Dear colleague,

The prior distribution $P^0$ is the distribution of product energy that follows when all product states of the same total energy are equally probable. I derive it here for a reaction that ends in an atom and a diatomic molecule, and then apply it to a model of your reaction, O($^1$D) + H$_2$ → OH + H. My premises are these:

1. In the centre-of-mass frame the products share a fixed energy $E=E_T+E_R+E_V$ among relative translation, rotation and vibration. The zero of energy is that of the separated products at rest, with the molecule in its lowest level.
2. Every product state in a narrow energy shell at $E$ has the same weight. Energy is the sole constraint: I impose no restriction from total angular momentum and attach no factor of relative velocity.
3. The molecule is a heteronuclear rigid rotor and harmonic oscillator. Its rotational levels are $E_R=BJ(J+1)$, with degeneracy $2J+1$, and its vibrational levels are $E_V=v\hbar\omega$. Here $B$ is an energy and $J,v=0,1,2,\dots$
4. Electronic and nuclear-spin states contribute a constant degeneracy factor, which cancels from the probabilities and which I omit.

Problems 1 to 4 add the continuum premise, $B\ll E$ and $\hbar\omega\ll E$, under which sums over levels become integrals. The energy fractions are $f_T=E_T/E$, $f_R=E_R/E$ and $f_V=E_V/E$, and they add up to 1.

## Problem 1. Three densities of states

Find the number of states per unit energy for relative translation with reduced mass $\mu$, for the rotor and for the oscillator.

**Solution.** Enclose the relative motion in a large periodic cube of side $L$. Each state occupies a volume $(2\pi/L)^3$ in wave-vector space, and the states with energy below $E_T$ fill a sphere of radius $k=\sqrt{2\mu E_T}/\hbar$. Their number per unit volume of the cube is

$$N_T=\frac{4\pi k^3/3}{(2\pi)^3}=\frac{(2\mu E_T)^{3/2}}{6\pi^2\hbar^3}.$$

Differentiation with respect to $E_T$ gives the density

$$\rho_T=C\,E_T^{1/2},\qquad C=\frac{(2\mu)^{3/2}}{4\pi^2\hbar^3}.$$

For the rotor, let $J_m$ be the highest level with energy not above $E_R$. The number of states up to that level is

$$N_R=\sum_{J=0}^{J_m}(2J+1)=(J_m+1)^2.$$

Since $J_m(J_m+1)\le E_R/B<(J_m+1)(J_m+2)$, this count differs from $E_R/B$ by at most $J_m+1=\sqrt{N_R}$. The oscillator has $N_V=\lfloor E_V/\hbar\omega\rfloor+1$ states up to $E_V$, which differs from $E_V/\hbar\omega$ by at most 1. Both relative differences vanish as the counts grow, so the continuum densities are the constants

$$\rho_R=\frac1B,\qquad \rho_V=\frac1{\hbar\omega}.$$

## Problem 2. All product states at one energy

Find the density of states of translation and rotation together at energy $\varepsilon$, and then the total density at energy $E$.

**Solution.** The three motions are independent and their energies add, so their densities combine by convolution. For translation and rotation,

$$\rho_{TR}(\varepsilon)=\int_0^\varepsilon C E_T^{1/2}\,\frac{1}{B}\,dE_T=\frac{2C}{3B}\,\varepsilon^{3/2}.\tag{1}$$

A vibrational energy $E_V$ leaves $\varepsilon=E-E_V$ for these two motions. A second convolution therefore gives

$$\rho(E)=\int_0^E\rho_{TR}(E-E_V)\,\frac{dE_V}{\hbar\omega}=\frac{4C}{15\,B\hbar\omega}\,E^{5/2}.\tag{2}$$

## Problem 3. The distributions of the fractions

Find the joint prior distribution of $f_T$ and $f_V$, and from it the distribution of each fraction alone.

**Solution.** By premise 2, a probability is the number of favourable states divided by the number of all states in the shell. Take a shell of thickness $dE$. At fixed $E_T$ and $E_V$, the rotational energy ranges over an interval of the same thickness, which holds $dE/B$ states. The probability of the element $dE_T\,dE_V$ is thus

$$\frac{\rho_T\,\rho_R\,\rho_V}{\rho(E)}\,dE_T\,dE_V=\frac{15}{4}\,\frac{E_T^{1/2}}{E^{5/2}}\,dE_T\,dE_V,$$

where I used equation (2). With $dE_T\,dE_V=E^2\,df_T\,df_V$, this becomes

$$P^0(f_T,f_V)=\frac{15}{4}\,f_T^{1/2},\qquad f_T\ge0,\quad f_V\ge0,\quad f_T+f_V\le1.$$

At fixed $f_T$, the fraction $f_V$ runs from 0 to $1-f_T$, and the integrand is constant along that interval. Hence

$$\boxed{P^0(f_T)=\frac{15}{4}\,f_T^{1/2}\,(1-f_T)}\tag{3}$$

At fixed $f_V$, integration over $f_T$ from 0 to $1-f_V$ supplies the factor $\tfrac23(1-f_V)^{3/2}$, so

$$\boxed{P^0(f_V)=\frac52\,(1-f_V)^{3/2}}\tag{4}$$

Rotation and vibration both have constant densities, so exchanging their roles leaves the calculation unchanged and gives $P^0(f_R)=\tfrac52(1-f_R)^{3/2}$. The quantities $\mu$, $B$, $\omega$ and $E$ have all cancelled. You can therefore use the same three curves for any atom and molecule that satisfy the premises, including the continuum premise.

## Problem 4. Means, maxima and a tail

Find the mean and the most probable value of each fraction, and the probability that vibration takes more than half the energy.

**Solution.** Equation (3) gives

$$\langle f_T\rangle=\frac{15}{4}\int_0^1\left(f_T^{3/2}-f_T^{5/2}\right)df_T=\frac{15}{4}\left(\frac25-\frac27\right)=\frac37.$$

In equation (4), substitute $y=1-f_V$:

$$\langle f_V\rangle=\frac52\int_0^1(1-y)\,y^{3/2}\,dy=\frac52\left(\frac25-\frac27\right)=\frac27.$$

Rotation has the same distribution as vibration and hence the same mean. The three means add up to 1, as energy conservation requires:

$$\boxed{\langle f_T\rangle:\langle f_R\rangle:\langle f_V\rangle=\frac37:\frac27:\frac27}\tag{5}$$

The derivative of equation (3) is $\tfrac{15}{8}f_T^{-1/2}(1-3f_T)$, so the translational distribution peaks at $f_T=1/3$. The other two distributions decrease throughout and are largest at zero.

Integrating equation (4) from a threshold $a$ to 1 gives $(1-a)^{5/2}$ for the probability that $f_V>a$. For $a=1/2$ this is 0.177.

## Problem 5. Resolved levels

(a) Keep the vibrational levels discrete and rotation continuous. Find the populations and the mean fractions, and recover equation (5) as a limit. (b) Make the rotational levels discrete as well.

**Solution.** (a) Put $x=\hbar\omega/E$. Level $v$ leaves the energy $\varepsilon_v=E(1-vx)$ for translation and rotation, and $v$ runs from 0 to $v_m=\lfloor1/x\rfloor$. By equation (1), its weight is proportional to $\varepsilon_v^{3/2}$, so

$$P^0(v)=\frac{(1-vx)^{3/2}}{S_{3/2}},\qquad S_p=\sum_{v=0}^{v_m}(1-vx)^p.\tag{6}$$

Within one level, the normalised distribution of $E_T$ is $\tfrac32E_T^{1/2}/\varepsilon_v^{3/2}$ between 0 and $\varepsilon_v$. Its mean is $\tfrac35\varepsilon_v$, which leaves $\tfrac25\varepsilon_v$ for rotation. The average of $\varepsilon_v/E$ over the populations (6) is $S_{5/2}/S_{3/2}$, and therefore

$$\langle f_T\rangle=\frac35\,\frac{S_{5/2}}{S_{3/2}},\qquad \langle f_R\rangle=\frac25\,\frac{S_{5/2}}{S_{3/2}},\qquad \langle f_V\rangle=1-\frac{S_{5/2}}{S_{3/2}}.\tag{7}$$

Translation and rotation thus keep the ratio 3 : 2 for any size of the vibrational quantum.

For the limit, take the decreasing function $(1-f)^p$ with $p>0$, continued by zero beyond $f=1$. Each term of $xS_p$ is at least the integral of this function over the interval of width $x$ to the right of $f=vx$. Each term after the first is at most the integral over the interval to the left. Summing these inequalities gives

$$\frac1{p+1}\le xS_p\le\frac1{p+1}+x.$$

As $x\to0$, the ratio $S_{5/2}/S_{3/2}$ tends to $(2/7)/(2/5)=5/7$, and equation (7) turns into equation (5).

(b) A level $(v,J)$ has $2J+1$ internal states, each accompanied by the translational density at the remaining energy:

$$P^0(v,J)\propto(2J+1)\left[\varepsilon_v-BJ(J+1)\right]^{1/2}.\tag{8}$$

The normalisation is the sum over all levels for which the bracket is not negative. With $z=J+\tfrac12$, the squared weight is proportional to $z^2(\varepsilon_v+B/4-Bz^2)$. Its positive zero gives the highest accessible level $J_{\max}$, and its maximum gives the peak position $J^*$ for $J$ treated as a continuous variable:

$$J_{\max}=\left\lfloor\sqrt{\frac{\varepsilon_v}{B}+\frac14}-\frac12\right\rfloor,\qquad J^*=\sqrt{\frac{\varepsilon_v}{2B}+\frac18}-\frac12.$$

## Problem 6. The speed of the atom

Convert the prior into a distribution of the atom's centre-of-mass speed $u$. The atom has mass $m$ and the molecule mass $M$, so that $\mu=mM/(m+M)$.

**Solution.** The two fragments have opposite momenta of magnitude $\sqrt{2\mu E_T}$. The speed of the atom is therefore

$$u=u_0\sqrt{f_T},\qquad u_0=\frac{\sqrt{2\mu E}}{m}.$$

With $s=u/u_0$ we have $df_T=2s\,ds$, and equation (3) becomes

$$P^0(s)=\frac{15}{2}\,s^2(1-s^2),\qquad 0\le s\le1.$$

This distribution has mean $5/8$ and peaks at $s=1/\sqrt2$. The peak corresponds to $f_T=1/2$, whereas equation (3) peaks at $1/3$, so you need the factor $2s$ when you compare a speed spectrum with an energy spectrum.

With discrete vibration and continuous rotation, level $v$ contributes $\tfrac32f_T^{1/2}/S_{3/2}$ to the distribution of $f_T$, up to $f_T=1-vx$. Its contribution to the distribution of $s$ is then $3s^2/S_{3/2}$, up to the limiting speed

$$u_v=u_0\sqrt{1-vx}.$$

The total speed distribution rises as $u^2$ between these limits and drops by a step at each of them.

## Problem 7. A model of O($^1$D) + H$_2$ → OH + H

Let H$_2$ start in its lowest level, at a centre-of-mass collision energy of 0.1 eV. Take the masses of H and O as 1 amu and 16 amu. Describe OH by premises 3 and 4, with the assumed parameters $\hbar\omega=$ 0.45 eV and $B=$ 2.5 meV. Also assume an energy release of 1.9 eV between the lowest levels of reactants and products. The numerical results belong to this model and are no data on the real reaction.

Find (a) the continuum predictions, (b) the level populations and (c) the effect of discrete vibration on the mean energies. (d) Give a test of the premises that is independent of the assumed values.

**Solution.** (a) The available energy is the sum of the release and the collision energy, $E=$ 2 eV. Equation (5) assigns 0.857 eV on average to translation and 0.571 eV each to rotation and vibration. The translational distribution peaks at $E/3=$ 0.667 eV.

The reduced mass of H and OH is 0.944 amu, which gives the H atom a limiting speed $u_0=$ 19.1 km/s. Its most probable speed is 13.5 km/s and its mean speed is 11.9 km/s.

(b) Here $x=$ 0.225, so the levels from $v=0$ to $v_m=$ 4 are accessible. The sums are $S_{3/2}=$ 2.307 and $S_{5/2}=$ 1.816. Problems 5 and 6 then give:

| $v$ | $P^0(v)$ from (6) | $P^0(v)$ from (8), summed over $J$ | $J_{\max}$ | $J^*$ | $u_v$ (km/s) |
|---|---|---|---|---|---|
| 0 | 0.433 | 0.432 | 27 | 19.5 | 19.1 |
| 1 | 0.296 | 0.296 | 24 | 17.1 | 16.8 |
| 2 | 0.177 | 0.177 | 20 | 14.3 | 14.2 |
| 3 | 0.0803 | 0.0804 | 15 | 10.9 | 10.9 |
| 4 | 0.0137 | 0.0139 | 8 | 5.8 | 6.04 |

The two population columns agree within 3 percent in every row, which bounds the effect of treating rotation as continuous on these populations.

The limiting speeds $u_v$ in the table mark the steps in the speed distribution of Problem 6, which I plot for the H atom as $P^0(u)=P^0(s)/u_0$, with $E=$ 2 eV, $\hbar\omega=$ 0.45 eV and continuous rotation. With discrete vibration it rises as $u^2$ and drops wherever a level ceases to contribute, from $v=4$ at 6.04 km/s to $v=0$ at 19.1 km/s. The continuum curve has instead a single peak, at $u_0/\sqrt2=$ 13.5 km/s, and falls to zero at $u_0$ without a step.

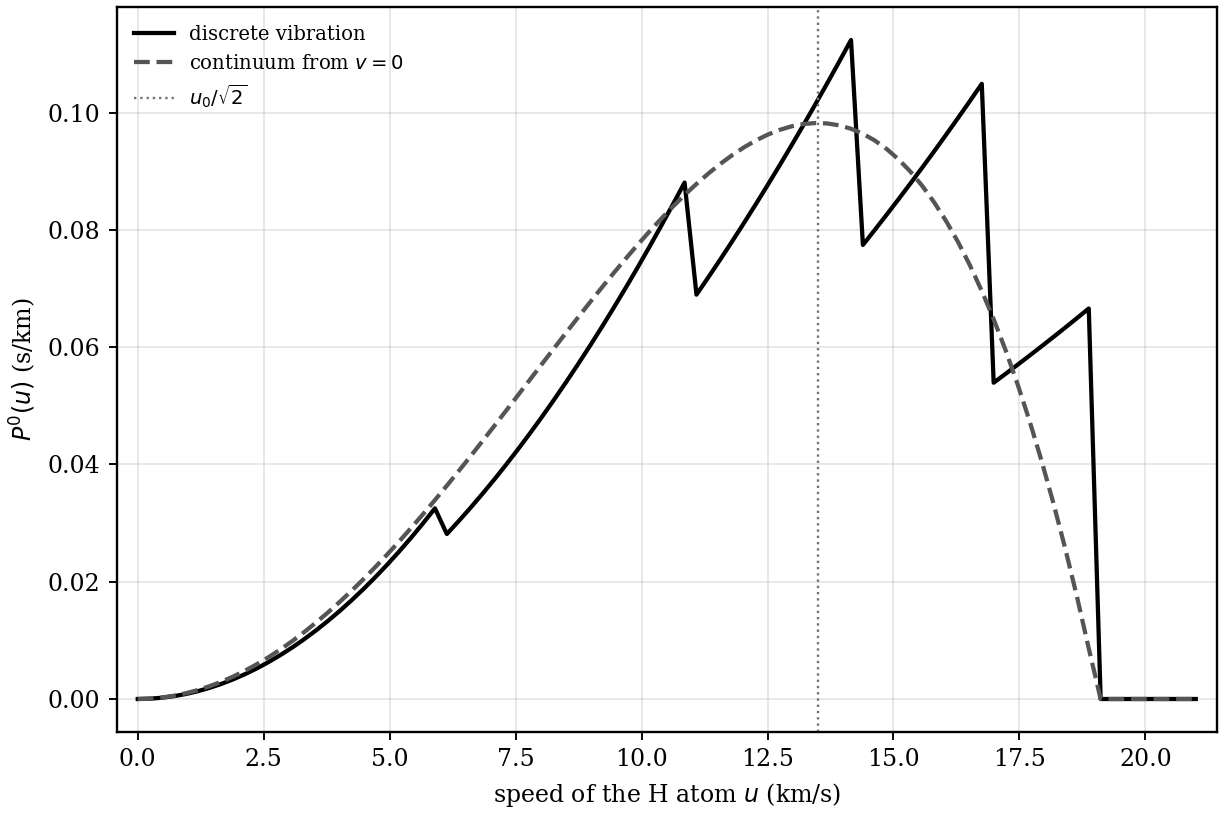

(c) Equation (7) gives $\langle f_T\rangle=$ 0.472, $\langle f_R\rangle=$ 0.315 and $\langle f_V\rangle=$ 0.213. The vibrational share is smaller than the continuum value $2/7$.

A continuum that starts at $E_V=0$ replaces level $v$ by the interval from $v\hbar\omega$ to $(v+1)\hbar\omega$, which lies above the level. Centring each interval on its level starts the continuum at $-\hbar\omega/2$, the bottom of the oscillator well. Problems 2 to 4 then apply with $E'=E+\hbar\omega/2$ in place of $E$ and $E_V+\hbar\omega/2$ in place of $E_V$. The means become $\langle E_T\rangle=\tfrac37E'$, $\langle E_R\rangle=\tfrac27E'$ and $\langle E_V\rangle=\tfrac27E'-\hbar\omega/2$. With vibrational energy counted from $v=0$ in every row, the three treatments give:

| Treatment of vibration | $\langle E_T\rangle$ (eV) | $\langle E_R\rangle$ (eV) | $\langle E_V\rangle$ (eV) |
|---|---|---|---|
| Continuum from $v=0$ | 0.857 | 0.571 | 0.571 |
| Continuum from the well bottom | 0.954 | 0.636 | 0.411 |
| Discrete levels | 0.945 | 0.630 | 0.425 |

For all three means, the continuum from the well bottom lies closer to the discrete result. The last row obeys premise 2 just as the first does, so a vibrational share below $2/7$ is by itself no evidence against equal weights.

(d) In equation (8), raising $v$ lowers the weight of every accessible $J$ and opens no new rotational level. The prior population therefore falls from each accessible vibrational level to the next, for any $E$, $B$ and $\omega$. In the model, equation (6) gives $P^0(1)/P^0(0)=(1-x)^{3/2}=$ 0.682. If you find more newly formed OH in $v=1$ than in $v=0$, at least one of the four premises fails for the reaction, whatever values replace my assumed parameters.

With best regards